Dirichlet-Neumann coupling of an oxide region and a silicon substrate

Two thermal solvers share one interface. The oxide solver receives an interface temperature and returns a heat flux. The silicon solver receives that flux and returns a new interface temperature. The problems below derive when this exchange converges, how relaxation repairs it, and what happens for a heated strip inside an oxide layer on silicon.

Conventions and premises

The interface is the plane z = 0, and z points upward. Domain 1 is the oxide, 0 < z < d₁, with conductivity k₁. Domain 2 is the silicon, −d₂ < z < 0, with conductivity k₂. Both conductivities are constant, the layers are laterally uniform, the state is steady, and the two solids are in perfect thermal contact, so temperature and normal heat flux are continuous at z = 0.

T denotes the temperature rise above a reference temperature. The bottom of the silicon is held at T = 0. The top of the oxide loses the heat flux hT to a plate at T = 0, where h is a conductance per area. An insulated top is the case h = 0.

The side walls x = 0 and x = L are insulated, and nothing varies along y. Every lateral distribution is then a sum of modes cos(qx) with q = mπ/L and m = 0, 1, 2, … Because the equations are linear and the layers laterally uniform, each mode can be solved separately. Symbols such as U and P below are amplitudes of one mode. An interface conductance G is heat flux amplitude divided by temperature amplitude, in W/(m² K).

Problem 1. Two interface conductances

No heat is released in either domain, and the interface has the temperature U cos(qx). Find the flux that enters each domain, divided by the interface temperature.

Solution

Write T = θ(z) cos(qx). The steady heat equation becomes θ″ = q²θ.

In the oxide, take θ = U w(z) with

w(z) = cosh(qz) − β sinh(qz).

This satisfies w(0) = 1. The condition at the top is −k₁w′(d₁) = h w(d₁). Inserting w and dividing by cosh(qd₁) gives, with t₁ = tanh(qd₁),

k₁q(β − t₁) = h(1 − βt₁),

β = (h + k₁q t₁)/(k₁q + h t₁).

The flux entering the oxide points upward and equals −k₁θ′(0) = k₁qβU. Therefore

G₁ = k₁q (h + k₁q t₁)/(k₁q + h t₁).

In the silicon, the solution that vanishes at z = −d₂ is θ = U sinh(q(z + d₂))/sinh(qd₂). The flux entering the silicon points downward and equals +k₂θ′(0). Therefore

G₂ = k₂q coth(qd₂).

For the uniform mode, q → 0, use tanh(qd) → qd. The results become

G₁ = 1/(1/h + d₁/k₁) for h > 0, and G₂ = k₂/d₂.

These are the reciprocals of series thermal resistances per area. For h = 0 the uniform mode has G₁ = 0, because no heat can leave through the top.

Two bounds will be useful. Since 0 < t₁ < 1 for q > 0, comparing the numerator and denominator of β gives t₁ ≤ β ≤ 1/t₁. Hence

k₁q tanh(qd₁) ≤ G₁ ≤ k₁q coth(qd₁).

The lower bound belongs to an insulated top, and the upper bound to a top held at T = 0, which is the limit h → ∞.

Problem 2. A heated sheet inside the oxide

A thin sheet at height z = a inside the oxide releases the power per area P cos(qx). Find the flux the oxide sends into the silicon when the interface has amplitude U, and find the U that solves the coupled problem.

Solution

By linearity, split the oxide field into two parts. One has the interface amplitude U and no source; it sends the flux −G₁U downward. The other, v(z), contains the source and has v(0) = 0. It obeys

k₁(v″ − q²v) = −P δ(z − a),

together with the top condition −k₁v′(d₁) = h v(d₁).

Multiply this equation by w from Problem 1 and integrate over the oxide. Because w″ = q²w, integration by parts leaves

k₁[w v′ − w′v] at z = d₁, minus the same bracket at z = 0, equals −P w(a).

At the top, v and w obey the same condition, so the bracket vanishes. At the interface, w = 1 and v = 0, so the bracket is k₁v′(0). The result is

k₁v′(0) = P w(a).

This is the downward flux of the second part. Call it s = P w(a). The total downward flux delivered by the oxide is

Φ = s − G₁U.

The silicon accepts the flux G₂U. Equating the two gives the coupled solution

U* = s/(G₁ + G₂) = P w(a)/(G₁ + G₂).

The source affects U*, while G₁ and G₂ depend on geometry, conductivity, the top condition and q.

Problem 3. One pass of the exchange

The solvers start from a trial amplitude U₀ and exchange data without relaxation. Find the error after n passes and the condition for convergence. Then exchange the roles of the solvers.

Solution

In pass n the oxide solver receives Uₙ and returns Φₙ = s − G₁Uₙ. The silicon solver finds the interface temperature that carries this flux:

Uₙ₊₁ = (s − G₁Uₙ)/G₂.

The coupled solution satisfies U* = (s − G₁U*)/G₂. Subtract it, and write eₙ = Uₙ − U*:

eₙ₊₁ = −(G₁/G₂) eₙ.

With r = G₁/G₂, this gives

eₙ = (−r)ⁿ e₀.

The minus sign has a direct meaning. A trial temperature that is too high by e draws an extra flux G₁e into the oxide. The flux returned to the silicon is then too low by G₁e, and the silicon answers with a temperature that is too low by G₁e/G₂.

For a nonzero starting error there are three cases:

G₁ < G₂: the error shrinks and the iteration converges.
G₁ = G₂: the error changes sign and keeps its magnitude.
G₁ > G₂: the error grows and the iteration diverges.

For example, each pass reverses the sign of the error and halves its magnitude for r = 1/2, or doubles its magnitude for r = 2.

If the silicon solver receives the temperature and the oxide solver receives the flux, the indexes 1 and 2 trade places. For G₁ > 0 the factor becomes −G₂/G₁ = −1/r. A mode that diverges in one arrangement converges in the other. This holds mode by mode; two modes with r on opposite sides of 1 demand opposite arrangements.

Problem 4. Relaxation that removes one mode

Call the temperature returned by the silicon solver Ũₙ. Instead of accepting it fully, set

Uₙ₊₁ = (1 − ω)Uₙ + ωŨₙ.

Find the relaxation factor ω that removes the error of a mode in one step. Find the effect of an inaccurate ω, and obtain ω from solver output when the conductances are unknown.

Solution

From Problem 3, Ũₙ − U* = −r eₙ. Insert this into the update:

eₙ₊₁ = [(1 − ω) − ωr] eₙ = [1 − ω(1 + r)] eₙ.

The bracket is zero for

ω* = 1/(1 + r) = G₂/(G₁ + G₂).

One step with this factor gives U*, whatever the trial value was. It also works for r ≥ 1, where the plain exchange fails.

If the factor used is ω = (1 + δ)ω*, the bracket is 1 − (1 + δ) = −δ. The relative error of the relaxation factor is therefore the error factor of the iteration, apart from its sign. The mode converges for |δ| < 1.

To find ω* from output, run the two solvers for two different trial amplitudes U and U′ of the same mode, with the same source. They return Ũ and Ũ′. Since Ũ = (s − G₁U)/G₂, the source cancels in the difference:

Ũ′ − Ũ = −r(U′ − U).

Therefore

ω* = (U′ − U)/[(U′ − U) − (Ũ′ − Ũ)].

Two passes determine the factor for this mode without a separate calculation of G₁ or G₂.

Problem 5. One relaxation factor for many modes

The modes of a coupled model have ratios r between r₋ and r₊, with 0 ≤ r₋ ≤ r₊. One common ω is applied to the whole interface temperature. When does every mode converge, and which ω gives the smallest guaranteed error factor on this interval?

Solution

The error factor of a mode is f(r) = 1 − ω(1 + r). Convergence requires −1 < f < 1. For ω > 0 the upper inequality holds, and the lower one is most demanding at r₊. Every ratio in the interval therefore converges when

0 < ω < 2/(1 + r₊).

Since f is linear in r, its largest magnitude ρ on the interval occurs at an end. Write A = 1 + r₋ and B = 1 + r₊. Then

1 − ωA ≤ ρ and ωB − 1 ≤ ρ.

Multiply the first inequality by B and the second by A, and add them. The terms with ω cancel:

B − A ≤ ρ(A + B).

No common factor can therefore guarantee less than (B − A)/(A + B). The choice ω = 2/(A + B) reaches this bound, since it makes the magnitudes at the two ends equal. In terms of the ratios,

ω = 2/(2 + r₋ + r₊),

ρ = (r₊ − r₋)/(2 + r₋ + r₊).

The modes cos(mπx/L) are orthogonal on 0 < x < L. The mean square of the interface error is thus a sum of squared mode errors with positive weights. If each mode shrinks at least by the factor ρ, so does the root-mean-square error.

Problem 6. Oxide region on a silicon substrate: does the plain exchange converge?

An oxide layer of thickness 1 µm lies on silicon of thickness 500 µm. The lateral cell has L = 10 µm. A strip 0 < x < b with b = 0.5 µm releases p₀ = 10⁸ W/m² in a thin sheet at height a = 0.2 µm above the interface. It represents half of a transistor, with the mirror plane at x = 0.

The silicon conductivity is k₂ = 130 W/(m K) (compiled value, Ioffe Institute). The oxide conductivity is assumed to be k₁ = 1.4 W/(m K), and the top conductance is assumed to be h = 2 × 10⁶ W/(m² K). The numbers that follow are results of this model.

Find the mode sources, the ratios r, and the fate of the plain exchange in both arrangements.

Solution

Projecting the strip power onto the modes gives

P₀ = p₀b/L,

Pₘ = [2p₀/(mπ)] sin(mπb/L) for m ≥ 1.

Problems 1 and 2 then supply the conductances and the coupled amplitudes. For m = 0, the limit of w is w(a) = 1 − a/(d₁ + k₁/h). Three modes give:

m = 0
G₁ = 8.24 × 10⁵ W/(m² K)
G₂ = 2.60 × 10⁵ W/(m² K)
r = 3.17
U* = 4.07 K

m = 1
G₁ = 8.95 × 10⁵ W/(m² K)
G₂ = 4.08 × 10⁷ W/(m² K)
r = 0.0219
U* = 0.209 K

m = 10
G₁ = 4.39 × 10⁶ W/(m² K)
G₂ = 4.08 × 10⁸ W/(m² K)
r = 0.0108
U* = 0.00824 K

The uniform mode has r > 1 although the oxide has the lower conductivity. Its ratio compares total resistances:

r₀ = (d₂/k₂)/(d₁/k₁ + 1/h).

The thick silicon has the larger resistance to its sink, so G₂ is the smaller conductance.

All other modes can be covered by one bound. From Problem 1, G₁ ≤ k₁q coth(qd₁), while G₂ = k₂q coth(qd₂) > k₂q. Since coth decreases with its argument, every mode m ≥ 1 obeys

rₘ < R₁ = (k₁/k₂) coth(πd₁/L) = 0.0354.

These modes converge in the plain exchange, and the uniform mode diverges. Starting from zero, the uniform amplitude runs through

17.0 K, −36.8 K, 133 K,

while the coupled solution is 4.07 K. The second value is below the reference temperature although the source releases heat. It is a product of the iteration, not of the heat equation.

Now give the temperature to the silicon solver and the flux to the oxide solver. The uniform mode has the factor −1/r₀ = −0.316 and converges. Each mode m ≥ 1 has a factor of magnitude greater than 1/R₁ = 28.2, so it diverges when its starting error is nonzero. Neither plain arrangement converges for a general starting error.

Problem 7. Repairing the exchange

Keep the oxide as the domain that receives temperature. Compare one common relaxation factor with a separate factor for the uniform mode. The target is a reduction of the root-mean-square interface error to a fraction 10⁻⁶ of its starting value. Finally, replace the cooled top by an insulated one.

Solution

Common factor. All ratios lie in the interval from r₋ = 0 to r₊ = r₀. Problem 5 gives

ω = 2/(2 + r₀) = 0.387,

ρ = r₀/(2 + r₀) = 0.613.

The target is guaranteed once ρⁿ is no larger than the required fraction. This takes n = 29 passes.

The choice of the common factor balances the two ends of the interval of ratios, as the plot of the error factor's magnitude |1 − ω(1 + r)| against ω shows for r₀ = 3.17 and r = 0. The curves cross at ω = 0.387, where the larger of the two magnitudes is smallest. Above ω = 0.480 the error of the uniform mode grows, while at ω = 1 the error at r = 0 vanishes in one pass.

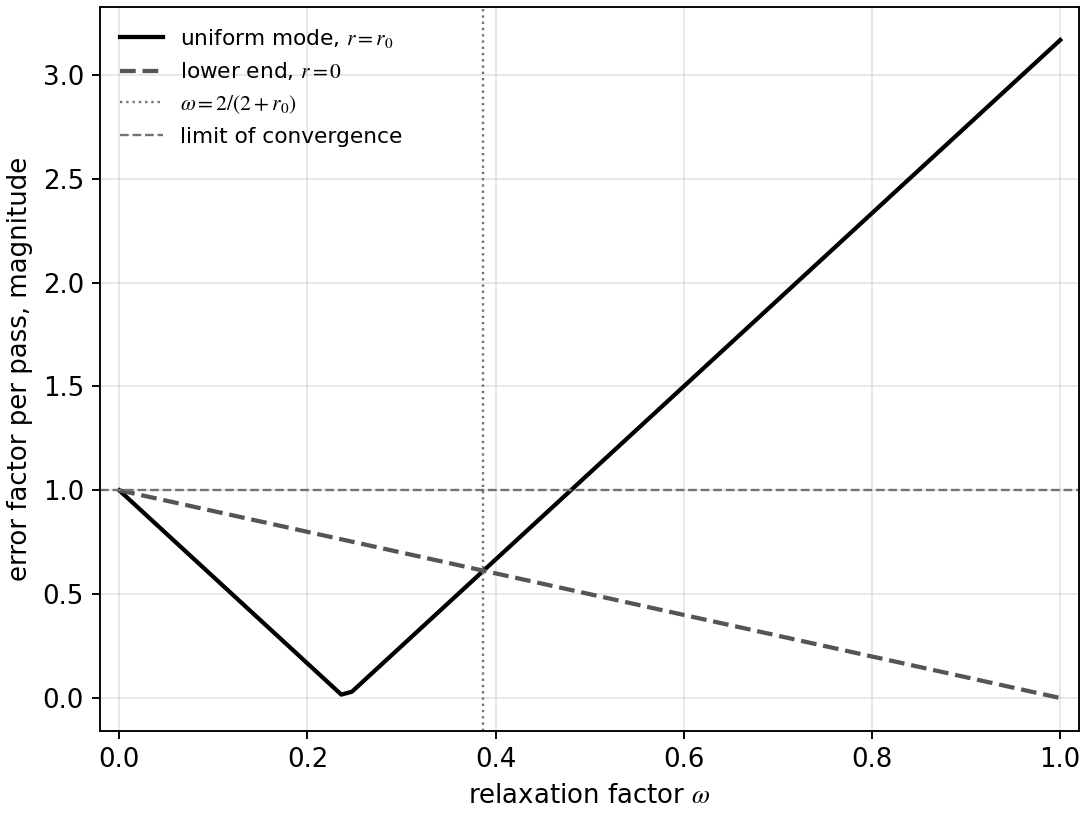

Separate factor. The uniform mode is removed in one step by

ω₀ = G₂/(G₁ + G₂) = 0.240,

with both conductances taken at m = 0. The other modes converge with ω = 1. To apply both factors, let R(x) = T̃(x) − T(x) be the difference between the returned and the trial interface temperature. Let ⟨R⟩ be its average over the cell. Update with

T(x) ← T(x) + R(x) − (1 − ω₀)⟨R⟩.

The average of cos(mπx/L) over the cell vanishes for m ≥ 1. The subtraction therefore changes the uniform mode alone. Its update is U + ω₀(Ũ − U), as in Problem 4, while every other mode accepts its returned value.

After the first pass, the uniform error is zero. The remaining errors shrink by a factor below R₁ = 0.0354 per pass. The target is guaranteed after 5 passes.

The factor ω₀ can also be read from the first two plain passes. The trial average 0 returned 17.0 K, and the trial average 17.0 K returned −36.8 K. The difference formula of Problem 4 gives ω₀ = 0.240, in agreement with the conductance formula.

Insulated top. For h = 0, Problem 1 gives G₁ = k₁q tanh(qd₁), and hence

r = (k₁/k₂) tanh(qd₁) tanh(qd₂) < k₁/k₂ = 0.0108.

Every mode now converges in the plain exchange. The uniform mode has r = 0 and reaches its coupled value in one pass. The same two solids thus need relaxation with the cooled top and need none with the insulated top. The deciding quantity is the ratio of interface conductances for each lateral mode, which includes thickness and outer boundary as well as conductivity.